The stretch where the lowest eigenvalue is positive isn't the range of $c\cdot d$ open to your four arrows. In ordinary space only the zero crossings are allowed, and their spacing gives you a length that isn't plotted: the distance of $c$ from the plane of $a$ and $b$.

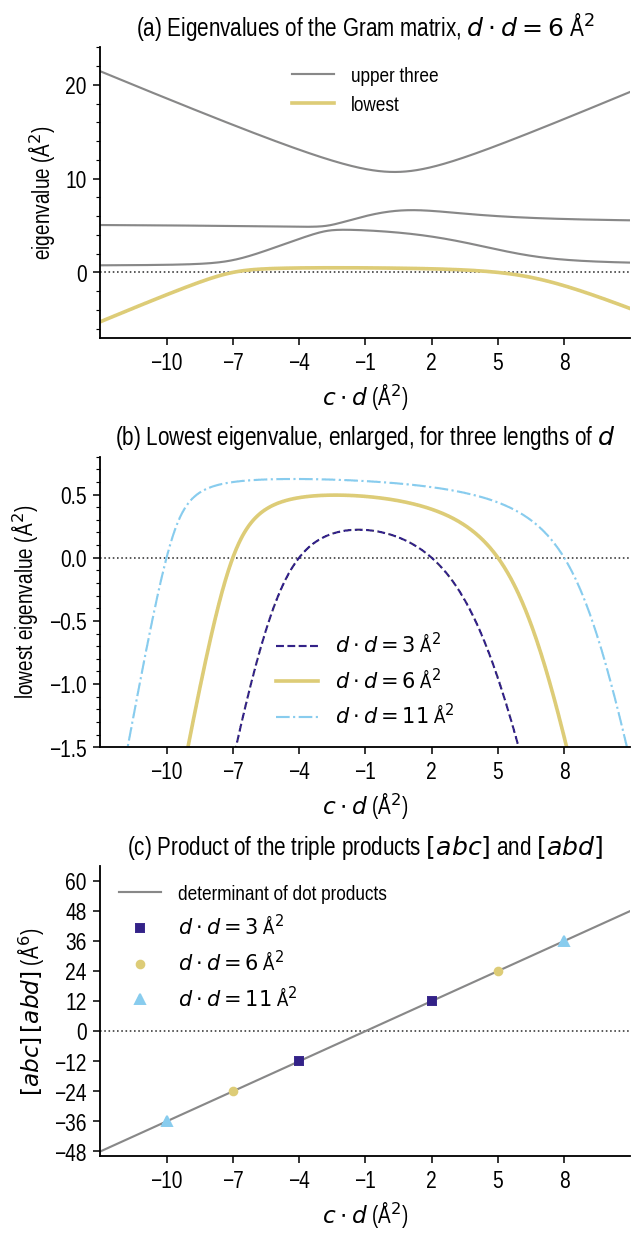

The Gram matrix holds all the dot products of $a,b,c,d$. Here they come from a made-up set of vectors, and along each curve only $c\cdot d$ varies. If all four eigenvalues are positive, the vectors are linearly independent, which takes four dimensions. If one is negative, no real vectors fit in any dimension. Three-dimensional vectors need a zero eigenvalue, and in (a) only the yellow curve supplies one.

To see what the crossings measure, split $c$ and $d$ into parts within the plane of $a$ and $b$ and parts perpendicular to it, of lengths $h_c$ and $h_d$. In three dimensions there is only one perpendicular direction, so those parts are either parallel or antiparallel:

$$c\cdot d = m \pm h_c h_d ,$$

where $m$ is the in-plane contribution. Half the distance between a curve's two crossings is therefore $w=h_ch_d$.

That is one number for two unknown heights, but (b) has three curves. Between them only $d\cdot d$ changes. Since $a\cdot d$ and $b\cdot d$ stay fixed, so does the in-plane part of $d$; call its squared length $p$. Then $h_d^2=d\cdot d-p$, and

$$w^2=h_c^2\,(d\cdot d-p).$$

Now read $w$ from the dashed and the yellow curves in (b), and square both. You should find that $w^2$ grows by 27 Å$^4$ while $d\cdot d$ grows by 3 Å$^2$. So

$$h_c^2=\frac{27}{3}=9\ \text{Å}^2,\qquad h_c=3\ \text{Å}.$$

Putting either of your $w$ values back in gives $p=2$ Å$^2$. The light blue curve is then a test, as you haven't used it yet: its crossings should lie $2\cdot3\sqrt{11-2}=18$ Å$^2$ apart. Check them against the axis.

Use the crossings for this, not the peaks. The midpoint of each pair is the same for all three curves, and it is $m$. The maxima drift to the left of it as $d$ gets longer, because the lowest eigenvalue isn't symmetric about $m$, even though its zeros are.

Which crossing belongs to your arrangement? The other dot products are the same at both, so they can't say. What decides is whether $c$ and $d$ lie on the same side of the plane of $a$ and $b$. The triple product $[abc]=a\cdot(b\times c)$ changes sign when $c$ passes through that plane, and $[abd]$ does the same for $d$. So if they are on the same side, take the crossing whose marker in (c) is above the dotted line; if on opposite sides, the one below.